# Dipolar linewidth of interface dangling bonds: why the second moment gives the wrong answer

A dilute sheet of static spins at areal density $n$ has a dipolar linewidth proportional to $n^{3/2}$. The first calculation below is **wrong**: it takes the width from the second moment and arrives at $n^{1/2}$. The wrong and the mended calculation use the same model.

## The model

A partly passivated Si(111)/SiO₂ interface carries $n$ = 5 × 10¹¹ cm⁻² of $P_b$ centres, that is, silicon dangling bonds. We describe them with four premises.

- Each centre is a spin 1/2 fixed in one plane, with an assumed isotropic $g$ = 2.
- Around an observed spin, the others lie independently and uniformly at distances $r\ge a$. The closest spacing is assumed to be $a$ = 0.4 nm.
- The static field is along $z$, normal to the plane. Each neighbour is up or down with equal probability, independently of the others, and keeps its state during the decay.
- The spins interact through the $S_zS_z$ part of the dipolar coupling. Flip-flop terms and all other sources of broadening are left out.

All results below belong to this model. With dimensionless spin operators, the coupling of one pair is

$$H=2\hbar\,\omega\,S_{1z}S_{2z},\qquad \omega=\frac{A\,(1-3\cos^2\theta)}{r^3},\qquad A=\frac{\mu_0g^2\mu_B^2}{8\pi\hbar}, \tag{1}$$

where $\theta$ is the angle between the pair axis and the field. In the plane $\cos\theta=0$, so a neighbour shifts the angular frequency of the observed spin by $\pm A/r^3$, with $A/2\pi$ = 26.0 MHz nm³.

Averaging over the two states of each neighbour $k$ gives the free-induction decay $G$, and its cosine transform gives the line shape $f$:

$$G(t)=\Big\langle\prod_k\cos\omega_kt\Big\rangle,\qquad f(\Omega)=\frac1\pi\int_0^\infty G(t)\cos\Omega t\,dt. \tag{2}$$

The brackets denote the average over positions, and $\Omega$ is the angular frequency measured from the line centre. The linewidth $\Delta$ is the full width of $f$ at half height. It corresponds to $\Delta/2\pi$ in frequency and to $\hbar\Delta/g\mu_B$ in field.

We call the layer dilute when $p=\pi na^2\ll1$. Here $p$ = 0.00251.

## The wrong attempt

**Step 1.** The shifts from different neighbours have independent signs, so their squares add. The second moment of the line is

$$M_2=n\int_a^\infty\frac{A^2}{r^6}\,2\pi r\,dr=\frac{\pi nA^2}{2a^4}. \tag{W1}$$

**Step 2.** The decay starts as $1-M_2t^2/2$. Arguing that many neighbours contribute, the attempt continues this as a Gaussian:

$$G(t)\approx\exp\left(-\tfrac12M_2t^2\right)\qquad\text{(wrong)}. \tag{W2}$$

**Step 3.** The transform of (W2) is a Gaussian of variance $M_2$, with full width

$$\Delta_{\rm wrong}=2\sqrt{2M_2\ln2}=\frac{2A\sqrt{\pi n\ln 2}}{a^2}\qquad\text{(wrong)}. \tag{W3}$$

The attempt thus predicts a width of 33.9 MHz, proportional to $\sqrt n$. Its decay reaches $1/e$ at $t_G=\sqrt{2/M_2}$ = 15.7 ns.

## The symptom

The width (W3) varies as $1/a^2$, although few spins have a neighbour anywhere near the distance $a$. To turn this into a test, remove all neighbours between $a$ and $2a$.

That ring holds $3p$ neighbours on average. The fraction of spins with at least one neighbour in it is $1-e^{-3p}$, or 0.751 %. Every other spin keeps the signal it had. Each signal lies between $-1$ and $1$, so the removal can change $G$ by at most twice this fraction, 0.0150, at any time.

According to (W1), however, the removal divides $M_2$ by 16. The Gaussian at $t_G$ then rises from 0.368 to 0.939, which violates the bound. The attempt contradicts its own model.

The same test shows what the second moment measures: 15/16 of it comes from the 0.751 % of spins that belong to close pairs.

## The faulty line

Equation (W1) is the correct second moment. The fault is in **(W2)**, as the position average in (2) shows.

Divide the plane into small cells of area $dS$. A cell holds a spin with probability $n\,dS$, so it contributes the average factor $1-n\,dS\,(1-\cos\omega t)$. The cells are independent, and their product becomes an exponential:

$$\ln G(t)=-n\int_a^\infty\left[1-\cos\frac{At}{r^3}\right]2\pi r\,dr. \tag{3}$$

Expanding the cosine gives

$$\ln G=-\frac{M_2t^2}{2}+\frac{\kappa_4t^4}{24}-\dots,\qquad \kappa_4=n\int_a^\infty\frac{A^4}{r^{12}}\,2\pi r\,dr=\frac{\pi nA^4}{5a^{10}}. \tag{4}$$

Line (W2) keeps the first term and drops the rest. The first dropped term is as large as the kept one at $t=\sqrt{30}\,a^3/A$. At that time $M_2t^2/2=15p/2$ = 0.0188, so the truncation fails when the decay has barely begun.

The fourth cumulant $\kappa_4$ vanishes for a Gaussian line. Here the excess kurtosis is $\kappa_4/M_2^2=4/(5p)$ = 318, and it grows with dilution.

The quadratic term lets the contribution of a close neighbour grow as $t^2$ without limit. In (3), that contribution is $1-\cos\omega t$ and cannot exceed 2.

## The mended derivation

Keep the cosine in (3), extend the integral down to $r=0$, and call the resulting decay $G_0$. For $t>0$, substitute $u=At/r^3$:

$$-\ln G_0=\frac{2\pi}{3}\,n\,(At)^{2/3}\int_0^\infty\frac{1-\cos u}{u^{5/3}}\,du. \tag{5}$$

Integrate by parts and use the standard integral $\int_0^\infty u^{s-1}\sin u\,du=\Gamma(s)\sin(\pi s/2)$, valid for $0<s<1$:

$$\int_0^\infty\frac{1-\cos u}{u^{5/3}}\,du=\frac32\int_0^\infty\frac{\sin u}{u^{2/3}}\,du=\frac34\,\Gamma(1/3).$$

The decay is therefore a stretched exponential:

$$\boxed{G_0(t)=\exp\left(-Cn\,t^{2/3}\right),\qquad C=\frac\pi2\,\Gamma(1/3)\,A^{2/3}} \tag{6}$$

Write it as $G_0=\exp[-(Wt)^{2/3}]$, with the rate $W=(Cn)^{3/2}$. Its transform is

$$f_0(\Omega)=\frac1W\,L\!\left(\frac\Omega W\right),\qquad L(x)=\frac1\pi\int_0^\infty e^{-\tau^{2/3}}\cos x\tau\,d\tau. \tag{7}$$

The function $L$ contains no parameter, so the density changes the scale of the line and leaves its shape alone. The peak value is $L(0)=\Gamma(5/2)/\pi$. Solving $L(x_h)=L(0)/2$ numerically gives $x_h$ = 0.506, and the width is

$$\boxed{\Delta=2x_hW=2x_h\left[\frac\pi2\,\Gamma(1/3)\right]^{3/2}A\,n^{3/2}} \tag{8}$$

The numerical factor in front of $An^{3/2}$ is 8.74.

**Effect of the closest spacing.** The added disc $r<a$ has area $\pi a^2$, and $1-\cos\omega t$ lies between 0 and 2 on it. Hence

$$G_0\le G\le e^{2p}\,G_0$$

at all times. By (2), the line shapes $f$ and $f_0$ then differ at any frequency by at most $e^{2p}-1$ times the peak height of $f_0$. Here that is 0.504 %. Equations (6) and (8) thus hold under the four premises for $p\ll1$, and neither contains $a$.

Over what times does each approximation follow the true decay? The plot compares $-\ln G$ from (3) with the Gaussian (W2) and the stretched exponential (6), for $n$ = 5 × 10¹¹ cm⁻² and $a$ = 0.4 nm: the full result leaves the $t^2$ law for the $t^{2/3}$ law near $\sqrt{30}\,a^3/A$ = 2.1 ns, while the signal is still almost intact. The Gaussian keeps its steep slope and reaches $G=1/e$ at 15.7 ns, whereas (3) and (6) get there together only at about 2000 ns.

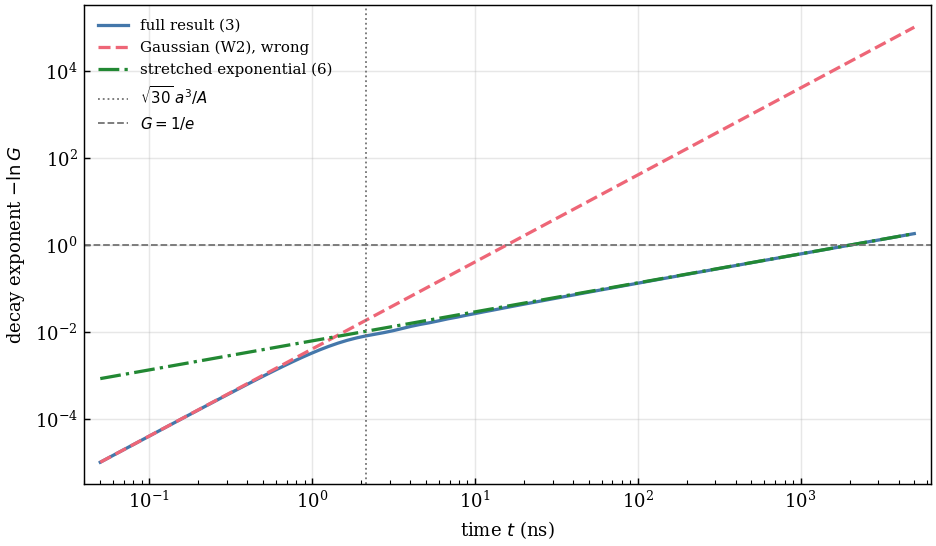

**Comparison with bulk oxide.** Let the same spins fill a volume at density $\rho$, again with the lower limit taken to zero. The substitution $u=At\,|1-3\cos^2\theta|/r^3$ gives

$$-\ln G_{\rm bulk}=\frac{\rho At}{3}\int_0^\infty\frac{1-\cos u}{u^2}\,du\int_0^\pi|1-3\cos^2\theta|\,2\pi\sin\theta\,d\theta=\frac{8\pi^2}{9\sqrt3}\,\rho At, \tag{9}$$

since the two integrals are $\pi/2$ and $16\pi/(3\sqrt3)$. The decay is exponential, so the line is Lorentzian with a width linear in $\rho$.

In both geometries the exponent is proportional to the number of spins within the distance $(At)^{1/3}$. That number grows as $t^{2/3}$ in a plane and as $t$ in a volume.

## The size of the error

For the model interface at 5 × 10¹¹ cm⁻², the two calculations give:

| Quantity | Second moment (wrong) | Mended |
|---|---|---|
| Full width in frequency (MHz) | 33.9 | 0.0802 |
| Full width in field (mT) | 1.21 | 0.00286 |
| Time to decay to $1/e$ (ns) | 15.7 | 2010 |
| Narrowing factor when passivation halves $n$ | 1.41 | 2.83 |

At $t_G$, where the attempt has the signal down to $1/e$, equation (3) gives $G$ = 0.964.

Dividing (W3) by (8) gives the error in the width:

$$\frac{\Delta_{\rm wrong}}{\Delta}=\frac{\sqrt{\ln2}}{x_h\,[\Gamma(1/3)/2]^{3/2}}\;\frac1p. \tag{10}$$

The coefficient of $1/p$ is 1.06, so the attempt overestimates the width by a factor of **422**. This factor varies as $1/n$ and grows as passivation improves.

The error is squared when a width is converted into a defect density, because (W3) makes $n$ proportional to the width squared. Given the model's width of 80.2 kHz, (W3) returns 2.80 × 10⁶ cm⁻² in place of 5 × 10¹¹ cm⁻², too low by a factor of 1.78 × 10⁵.